\section{Class E switching conditions in a three-amplitude model}

The collector--emitter path of a GaAs HBT amplifier at 900~MHz is modelled as an ideal switch, open for $0<\theta<\pi$ and closed for $\pi<\theta<2\pi$, where $\theta=\omega t$. A constant capacitance $C$, which includes the output capacitance of the transistor, shunts the switch. The supply $V$ feeds the collector through a lossless choke that carries the constant current $I_0$. The load branch blocks dc and all harmonics above the first. At $\omega$ its impedance is $R+\mathrm{j}X$, with $X>0$ inductive, and its current away from the collector is
\begin{equation}
i=a\sin\theta+b\cos\theta .
\end{equation}
The unknowns are the three amplitudes $I_0$, $a$ and $b$.

\subsection{Circuit equations}
While the switch is open, $\omega C\,\mathrm{d}v/\mathrm{d}\theta=I_0-i$ with $v(0)=0$, so
\begin{equation}
\omega C\,v=I_0\theta+a(\cos\theta-1)-b\sin\theta .
\label{eq:v}
\end{equation}
While it is closed, $v=0$. The mean of $v$ is $V$, and its fundamental equals $Ri+X\,\mathrm{d}i/\mathrm{d}\theta$. Integrating Eq.~(\ref{eq:v}) with weights $1$, $\sin\theta$ and $\cos\theta$ gives
\begin{equation}
\begin{aligned}
\tfrac{\pi^2}{2}I_0-\pi a-2b&=2\pi\omega C\,V,\\
\pi I_0-2a-\tfrac{\pi}{2}b&=\pi\omega C\,(Ra-Xb),\\
-2I_0+\tfrac{\pi}{2}a&=\pi\omega C\,(Rb+Xa).
\end{aligned}
\label{eq:balance}
\end{equation}

\subsection{Closed solution}
Zero voltage and zero slope just before closure, at $\theta=\pi$, require
\begin{equation}
a=\tfrac{\pi}{2}I_0,\qquad b=-I_0 .
\label{eq:zvs}
\end{equation}
Equations~(\ref{eq:balance}) then become $I_0=\pi\omega C\,V$ and
\begin{equation}
\tfrac{\pi}{2}\omega CR+\omega CX=\tfrac12,\qquad
-\omega CR+\tfrac{\pi}{2}\omega CX=\frac{\pi^2-8}{4\pi}.
\end{equation}
Their solution, with the load power $P=(a^2+b^2)R/2$, is
\begin{equation}
\begin{aligned}
\omega CR&=\frac{8}{\pi(\pi^2+4)},\qquad
X=\frac{\pi(\pi^2-4)}{16}R,\\
P&=\frac{8V^2}{(\pi^2+4)R}.
\end{aligned}
\label{eq:design}
\end{equation}

In the open interval the slope of $v$ is proportional to
\begin{equation}
1+\cos\theta-\tfrac{\pi}{2}\sin\theta
=2\cos\tfrac{\theta}{2}\left(\cos\tfrac{\theta}{2}-\tfrac{\pi}{2}\sin\tfrac{\theta}{2}\right).
\end{equation}
It changes sign once, from positive to negative, at $\theta_{\mathrm p}=2\arctan(2/\pi)$. Hence $v\ge0$, and the peak is
\begin{equation}
v_{\mathrm p}=\pi\theta_{\mathrm p}V=2\pi\arctan(2/\pi)\,V=3.56\,V .
\end{equation}

\subsection{Numbers}
For an assumed supply $V=3.5$~V and an assumed load $R=5$~$\Omega$, the model gives:
\begin{center}
\begin{tabular}{ll}
Shunt capacitance $C$ & 6.49~pF\\
Excess reactance $X$ & 5.76~$\Omega$\\
Equivalent inductance $X/\omega$ & 1.02~nH\\
Supply current $I_0$ & 404~mA\\
Load power $P$ & 1.41~W\\
Peak collector voltage $v_{\mathrm p}$ & 12.5~V
\end{tabular}
\end{center}

\subsection{Comparison with the general statement}
Now drop Eq.~(\ref{eq:zvs}) and keep the component values of Eq.~(\ref{eq:design}), so that $\omega CR=0.1836$ and $\omega CX=0.2116$. In units of $\pi\omega C\,V$, Eqs.~(\ref{eq:balance}) form a linear system with determinant 4.61. Its unique solution is
\begin{equation}
(I_0,a,b)=(1.000,\,1.571,\,-1.000)\,\pi\omega C\,V ,
\end{equation}
which is Eq.~(\ref{eq:zvs}) again. These amplitudes deliver 1.41~W to the assumed load, in agreement with the table.

The matrix contains the components through $\omega CR$ and $\omega CX$ alone. The same solution therefore holds for every positive $\omega$, $R$ and $V$: within the stated circuit, the first two relations of Eq.~(\ref{eq:design}) are both necessary and sufficient for zero-voltage, zero-slope closure.

Half and twice the design load resistance are compared with the design value itself in the plot of $v/V$ over the open interval, with $\omega CX=0.2116$ held fixed. Only the design value brings the voltage to zero with zero slope at $\theta=\pi$. With twice the resistance the switch closes on a positive voltage, and with half of it on a negative one, which the ideal switch is taken to block.

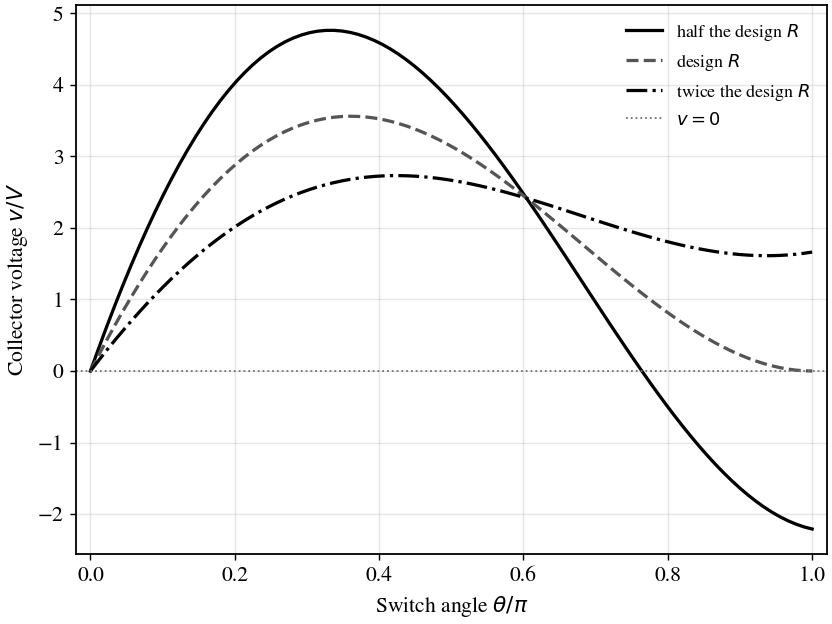

